# Passive-layer bound for polarisation retention

A ferroelectric film of thickness $d_f$ lies on a dielectric buffer of thickness $d_i$, and the stack is short-circuited. I want the buffer thicknesses for which the depolarisation field in the film stays below the coercive field $E_c$.

## Premises and conventions

The $x$ axis runs from the gate through the film and the buffer to the channel. Fields, displacement and polarisation are counted positive along $x$, and all quantities are in SI units. I assume the following.

1. The layers are laterally uniform and wide compared with their thicknesses, so the problem is one-dimensional.
2. Neither layer contains free charge, and there is none at the interface between them. No charge leaks through the stack.
3. The channel surface is an equipotential held at the gate's potential. Contact potential differences and band bending in the semiconductor are set to zero.
4. The buffer is linear, with $D_i=\varepsilon_0\varepsilon_iE_i$.
5. The film obeys $D_f=\varepsilon_0\varepsilon_fE_f+P$. Here $P$ is the switchable polarisation, and $\varepsilon_f$ is the relative permittivity of the remaining linear response.
6. The hysteresis loop of $P$ is rectangular and symmetric. A film written to $P=+P_r$ keeps this value while $E_f>-E_c$. Reversal proceeds at $E_f=-E_c$, where $P$ can take any value between $+P_r$ and $-P_r$.

All of $d_f,d_i,\varepsilon_f,\varepsilon_i,P_r,E_c$ are positive. By premise 5, $P_r$ is the displacement of the written film at zero field. I treat the state $P=+P_r$; the opposite state follows by reversing every sign.

## The field in the film

Without free charge, Gauss's law makes $D$ constant within each layer and continuous across the interface. Since $P$ is uniform, $E_f$ and $E_i$ are uniform too. Continuity of $D$ reads

$$\varepsilon_0\varepsilon_fE_f+P=\varepsilon_0\varepsilon_iE_i .$$

The short circuit makes the line integral of the field from gate to channel vanish:

$$E_fd_f+E_id_i=0\quad\Longrightarrow\quad E_i=-\frac{d_f}{d_i}E_f .$$

I insert this $E_i$ into the continuity condition and collect the terms in $E_f$:

$$P=-\varepsilon_0E_f\left(\varepsilon_f+\varepsilon_i\frac{d_f}{d_i}\right).$$

Solving for $E_f$, and then using the short-circuit condition for $E_i$, I get

$$E_f=-\frac{P\,d_i}{\varepsilon_0(\varepsilon_fd_i+\varepsilon_id_f)},\qquad
E_i=+\frac{P\,d_f}{\varepsilon_0(\varepsilon_fd_i+\varepsilon_id_f)} .$$

For $P>0$ the field in the film is negative. It opposes the polarisation, which is why it is called a depolarisation field. As $d_i\to0$ it vanishes, because the conductors then screen the polarisation charge completely.

## An energy check on the signs and factors

Let $U$ be the field energy per area, including the linear dielectric response but not the internal energy of the switchable polarisation:

$$U=\tfrac12\varepsilon_0\varepsilon_fE_f^2d_f+\tfrac12\varepsilon_0\varepsilon_iE_i^2d_i .$$

The electrical work per volume in a small change is $E\,\mathrm dD$. In the film this equals $\mathrm d(\tfrac12\varepsilon_0\varepsilon_fE_f^2)+E_f\,\mathrm dP$; in the buffer it equals $\mathrm d(\tfrac12\varepsilon_0\varepsilon_iE_i^2)$. Both layers share the same $\mathrm dD$, so the total work per area is

$$(E_fd_f+E_id_i)\,\mathrm dD=0$$

by the short-circuit condition. Therefore

$$\mathrm dU+d_fE_f\,\mathrm dP=0\quad\Longrightarrow\quad E_f=-\frac1{d_f}\frac{\mathrm dU}{\mathrm dP}.$$

Inserting the two fields into $U$ gives

$$U=\frac{P^2d_id_f(\varepsilon_fd_i+\varepsilon_id_f)}{2\varepsilon_0(\varepsilon_fd_i+\varepsilon_id_f)^2}
=\frac{P^2d_id_f}{2\varepsilon_0(\varepsilon_fd_i+\varepsilon_id_f)} .$$

Its derivative with respect to $P$, divided by $-d_f$, returns the field $E_f$ found above. The sign and the factors agree.

## From the field to the thickness bound

With $P=P_r$, premise 6 turns retention into the condition $|E_f|<E_c$:

$$\frac{P_rd_i}{\varepsilon_0(\varepsilon_fd_i+\varepsilon_id_f)}<E_c .$$

The denominator is positive, so I can multiply by it without changing the direction of the inequality:

$$P_rd_i<\varepsilon_0\varepsilon_fE_cd_i+\varepsilon_0\varepsilon_iE_cd_f .$$

Moving the first term on the right to the left gives

$$d_i\,(P_r-\varepsilon_0\varepsilon_fE_c)<\varepsilon_0\varepsilon_id_fE_c .$$

The next step depends on the sign of the bracket.

**Positive bracket.** If $P_r>\varepsilon_0\varepsilon_fE_c$, division preserves the inequality:

$$\boxed{\,d_i<d_{\max}=\frac{\varepsilon_0\varepsilon_id_fE_c}{P_r-\varepsilon_0\varepsilon_fE_c}\,}$$

Every step can be reversed, so the bound is both necessary and sufficient for $|E_f|<E_c$.

**Zero or negative bracket.** If $P_r\le\varepsilon_0\varepsilon_fE_c$, the left side is zero or negative while the right side is positive. The condition then holds for every finite $d_i$.

The dependence on $d_i$ explains the two cases. Differentiation gives

$$\frac{\mathrm d|E_f|}{\mathrm dd_i}=\frac{P_r\varepsilon_id_f}{\varepsilon_0(\varepsilon_fd_i+\varepsilon_id_f)^2}>0,\qquad
\lim_{d_i\to\infty}|E_f|=\frac{P_r}{\varepsilon_0\varepsilon_f}.$$

The field rises steadily towards this limit. It crosses $E_c$ at a finite thickness precisely when the limit exceeds $E_c$, which is the condition for a positive bracket.

The bracket also has a direct meaning: it is the displacement $D$ of the still unswitched film at $E_f=-E_c$. The buffer must carry the same displacement, so its field at the bound is $(P_r-\varepsilon_0\varepsilon_fE_c)/(\varepsilon_0\varepsilon_i)$. Multiplying this field by $d_{\max}$ gives $E_cd_f$, the voltage that balances the film.

For a prescribed buffer and a positive bracket, I can solve the same inequality for the film thickness:

$$d_f>d_{f,\min}=\frac{d_i\,(P_r-\varepsilon_0\varepsilon_fE_c)}{\varepsilon_0\varepsilon_iE_c}.$$

At fixed material parameters the bound therefore restricts the ratio $d_i/d_f$.

## What remains when the bound is exceeded

Suppose $d_i>d_{\max}$. The written state $P=P_r$ would then require $E_f<-E_c$, so the film starts to reverse. I take $P$ as its average over the film plane and keep the one-dimensional field equations for this average.

Since $|E_f|$ is proportional to $P$, each decrease of $P$ weakens the opposing field. Reversal stops when $|E_f|$ has dropped to $E_c$. Setting $E_f=-E_c$ in the field equation gives the retained polarisation

$$P_*=\varepsilon_0E_c\left(\varepsilon_f+\varepsilon_i\frac{d_f}{d_i}\right).$$

This value is positive, and $P_*<P_r$ is equivalent to $d_i>d_{\max}$. In this model, exceeding the bound causes a partial loss of polarisation, not a complete reversal.

## Numerical illustration: a gate stack of the $\mathrm{SrBi_2Ta_2O_9}/\mathrm{HfO_2}$ kind

I consider a model stack in which the film takes the place of $\mathrm{SrBi_2Ta_2O_9}$ and the buffer that of $\mathrm{HfO_2}$. The given thicknesses are $d_f=$ 400 nm and $d_i=$ 10 nm. The material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Remanence $P_r$ | 0.08 C/m² |
| Coercive field $E_c$ | 5 × 10⁶ V/m |
| Film permittivity $\varepsilon_f$ | 200 |
| Buffer permittivity $\varepsilon_i$ | 20 |

First I check the bracket. The linear term is $\varepsilon_0\varepsilon_fE_c=$ 0.00885 C/m², which is smaller than $P_r$. The bracket is positive, and the bound applies:

$$d_{\max}=\frac{\varepsilon_0\varepsilon_id_fE_c}{P_r-\varepsilon_0\varepsilon_fE_c}.$$

Its value is 4.98 nm. The chosen buffer is thicker than this, so the stack fails the retention condition. The field equation confirms it: with $P=P_r$ the depolarisation field would have the magnitude 9.04 × 10⁶ V/m, which exceeds $E_c$.

The buffer thickness $d_i$ is varied in the plot of $|E_f|$ for the fully written state $P=P_r$, with $d_f=$ 400 nm and the material parameters of the table held fixed. The field rises with $d_i$ and crosses $E_c$ at $d_{\max}$, so only buffers to the left of this crossing retain the full polarisation.

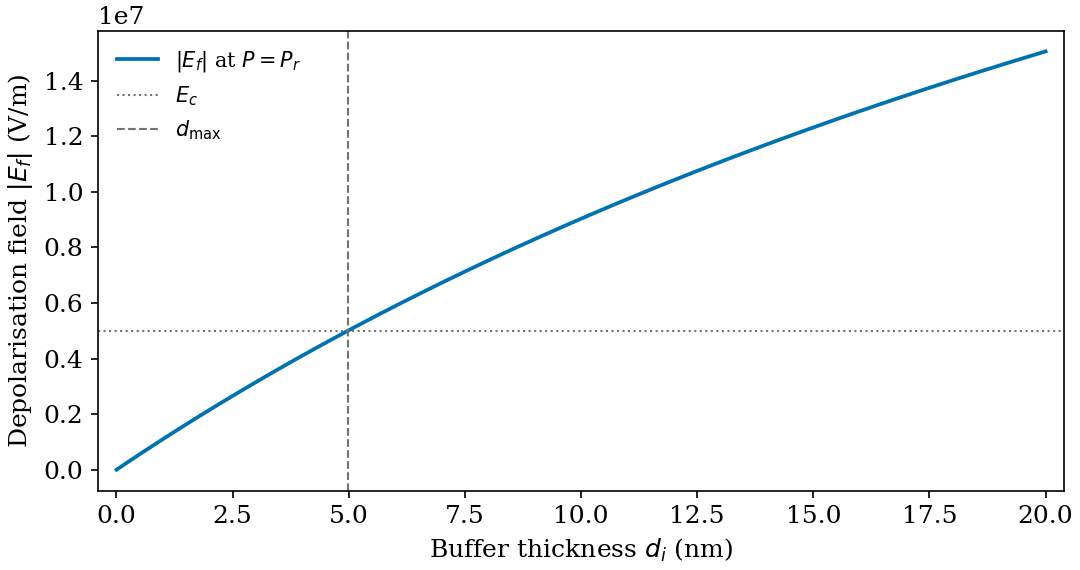

Partial reversal then leaves $P_*=$ 0.0443 C/m², or 55.3 percent of the written polarisation. To keep the full $P_r$ with the same buffer, the film would have to be thicker than $d_{f,\min}=$ 804 nm. These values belong to the model stack with its assumed parameters.